\section*{Finding the best wet-bench batch from two waiting times}

A wet bench cleans $k$ lots together, one batch at a time. Two trial runs, with data made for this exercise and rounded to the nearest ten seconds, gave these mean waits $W_k$ from a lot's arrival to the start of its cleaning:

\begin{center}
\begin{tabular}{ccc}
Batch size $k$ & Mean wait $W_k$ (s) & Standard error $s_k$ (s)\\
2 & 2780 & 60\\
4 & 2230 & 30
\end{tabular}
\end{center}

The mean gap between lots was $1/r=$ 1200 s in both runs and is treated as error-free. The standard errors include rounding, and the two errors are independent. The task is to infer the process time, the variability and the best batch size.

\subsection*{Step 1: Build the wait}

The bench starts a batch only when it has $k$ lots. The $j$th lot to arrive waits for $k-j$ further gaps, so the mean forming time is
\begin{equation}
\frac{1}{k}\sum_{j=1}^{k}\frac{k-j}{r}=\frac{k-1}{2r}.
\end{equation}

Full batches then queue. Let $t$ be the mean process time of a batch, the same for every $k$, and let $u=rt/k<1$ be the utilisation. Let $c_a^2$ and $c_s^2$ be the squared coefficients of variation (variance over squared mean) of the times between full batches and of the process times. Both are held fixed as $k$ changes. With $V=c_a^2+c_s^2$ and Kingman's formula as the model of the queue,
\begin{equation}
W_k=\frac{k-1}{2r}+\frac{V}{2}\,\frac{u}{1-u}\,t
=\frac{1}{2r}\left[k-1+\frac{B}{k-a}\right],
\end{equation}
where $a=rt$ and $B=Va^2$.

\textbf{Predict:} one term grows with $k$ and the other shrinks. Where do they balance?

Treat $k>a$ as continuous. Then
\begin{equation}
\frac{dW_k}{dk}=\frac{1}{2r}\left[1-\frac{B}{(k-a)^2}\right]=0
\end{equation}
gives $k-a=\sqrt B$. The second derivative, $B/[r(k-a)^3]$, is positive, so this is the minimum:
\begin{equation}
k^*=a+\sqrt B=rt\left(1+\sqrt V\right),\qquad
u^*=\frac{rt}{k^*}=\frac{1}{1+\sqrt V}.
\end{equation}
Adding the constant $t$ to obtain the full cycle time leaves $k^*$ unchanged.

\subsection*{Step 2: Invert the data}

\textbf{Predict:} which part of each wait can you remove without knowing $t$ or $V$?

The forming time. What remains, made dimensionless, is
\begin{equation}
y_k=2rW_k-(k-1)=\frac{B}{k-a}.
\end{equation}
The data give $y_2=$ 3.63 and $y_4=$ 0.717. Equating $B=y_2(2-a)=y_4(4-a)$ and writing $D=y_2-y_4$,
\begin{equation}
a=\frac{2y_2-4y_4}{D},\qquad B=\frac{2y_2y_4}{D}.
\end{equation}
Hence $a=$ 1.51 and $B=$ 1.79. Then $t=a/r$ and $V=B/a^2$ follow. The waits contain $c_a^2$ and $c_s^2$ only through their sum, so these data cannot separate them.

\subsection*{Step 3: Carry the errors through}

The errors of $y_k$ are $\sigma_k=2rs_k$. To first order, any inferred quantity $f$ has
\begin{equation}
\sigma_f^2=\left(\frac{\partial f}{\partial y_2}\sigma_2\right)^2+\left(\frac{\partial f}{\partial y_4}\sigma_4\right)^2 .
\end{equation}
Differentiating $a$ and $B$,
\begin{equation}
\frac{\partial a}{\partial y_2}=\frac{2y_4}{D^2},\quad
\frac{\partial a}{\partial y_4}=-\frac{2y_2}{D^2},\quad
\frac{\partial B}{\partial y_2}=-\frac{2y_4^2}{D^2},\quad
\frac{\partial B}{\partial y_4}=\frac{2y_2^2}{D^2}.
\end{equation}

\textbf{Predict:} each datum pushes $a$ and $B$ in opposite directions. Which suffers more, $V=B/a^2$ or $k^*=a+\sqrt B$?

For the ratio, the two effects reinforce each other:
\begin{equation}
\frac{\partial V}{\partial y_2}=-\frac{2y_4}{D^2}\left(\frac{y_4}{a^2}+\frac{2B}{a^3}\right),\quad
\frac{\partial V}{\partial y_4}=\frac{2y_2}{D^2}\left(\frac{y_2}{a^2}+\frac{2B}{a^3}\right).
\end{equation}
For the sum, they oppose each other:
\begin{equation}
\frac{\partial k^*}{\partial y_2}=\frac{2y_4}{D^2}\left(1-\frac{y_4}{2\sqrt B}\right),\quad
\frac{\partial k^*}{\partial y_4}=\frac{2y_2}{D^2}\left(\frac{y_2}{2\sqrt B}-1\right).
\end{equation}
Finally, $\sigma_t=\sigma_a/r$ and $\sigma_{u^*}=\sigma_V/[2\sqrt V(1+\sqrt V)^2]$. The results are

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\
$t$ (s) & 1810 & 55\\
$V$ & 0.78 & 0.11\\
$k^*$ & 2.84 & 0.02\\
$u^*$ & 0.53 & 0.02
\end{tabular}
\end{center}

The relative error of $k^*$ is less than a tenth of that of $V$.

\subsection*{Step 4: Choose a whole number of lots}

\textbf{Predict:} is rounding $k^*$ enough?

Not by itself, because $W_k$ is not symmetric about its minimum. Compare the waits instead. Since $1/y_k=(k-a)/B$ is linear in $k$, the value at $k=3$ is the harmonic mean of the two measured ones:
\begin{equation}
y_3=\frac{2y_2y_4}{y_2+y_4},\qquad W_3=\frac{y_3+2}{2r}.
\end{equation}
This gives $W_3=$ 1918 s, below both measured waits. One lot per batch is excluded because $a>1$ would make $u>1$. As $W_k$ is convex for $k>a$, three lots is the best whole-number batch.

Forming time rises with batch size while queueing time falls; the figure shows both, with their sum $W_k$, for continuous $k$ at the inferred $a=$ 1.51 and $B=$ 1.79 and a fixed mean gap of 1200 s. The sum is lowest at $k^*=$ 2.84, to the right of the point where the two parts are equal, because it is their slopes that must balance. Among whole numbers, $k=3$ lies closest to the bottom of the curve, below both measured waits.

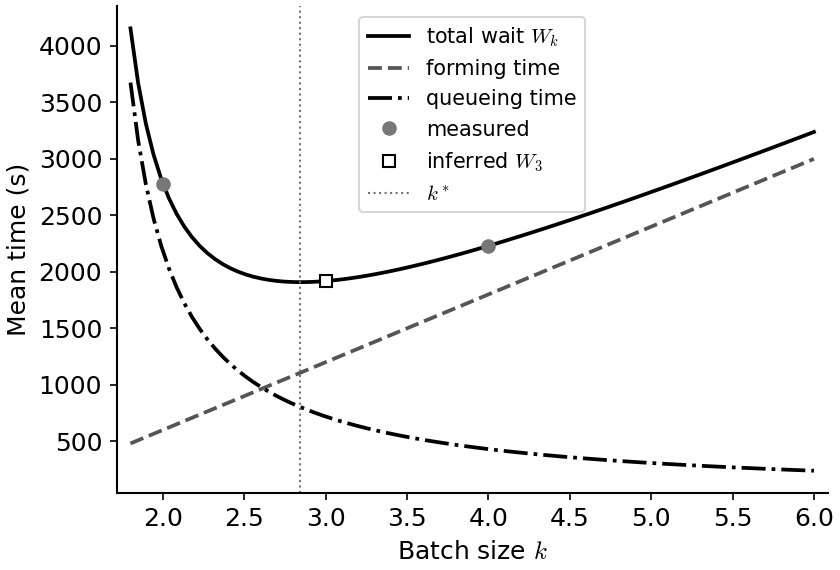

The margin over the closer competitor, $k=4$, is
\begin{equation}
M=W_4-W_3=\frac{1+y_4-y_3}{2r},
\end{equation}
with
\begin{equation}
\sigma_M=\frac{1}{2r}\sqrt{\left[\frac{2y_4^2\,\sigma_2}{(y_2+y_4)^2}\right]^2+\left[\left(1-\frac{2y_2^2}{(y_2+y_4)^2}\right)\sigma_4\right]^2}.
\end{equation}
Thus $M=$ 312 s with a standard error of 12 s. Within this model, the data favour three lots over four by more than ten standard errors.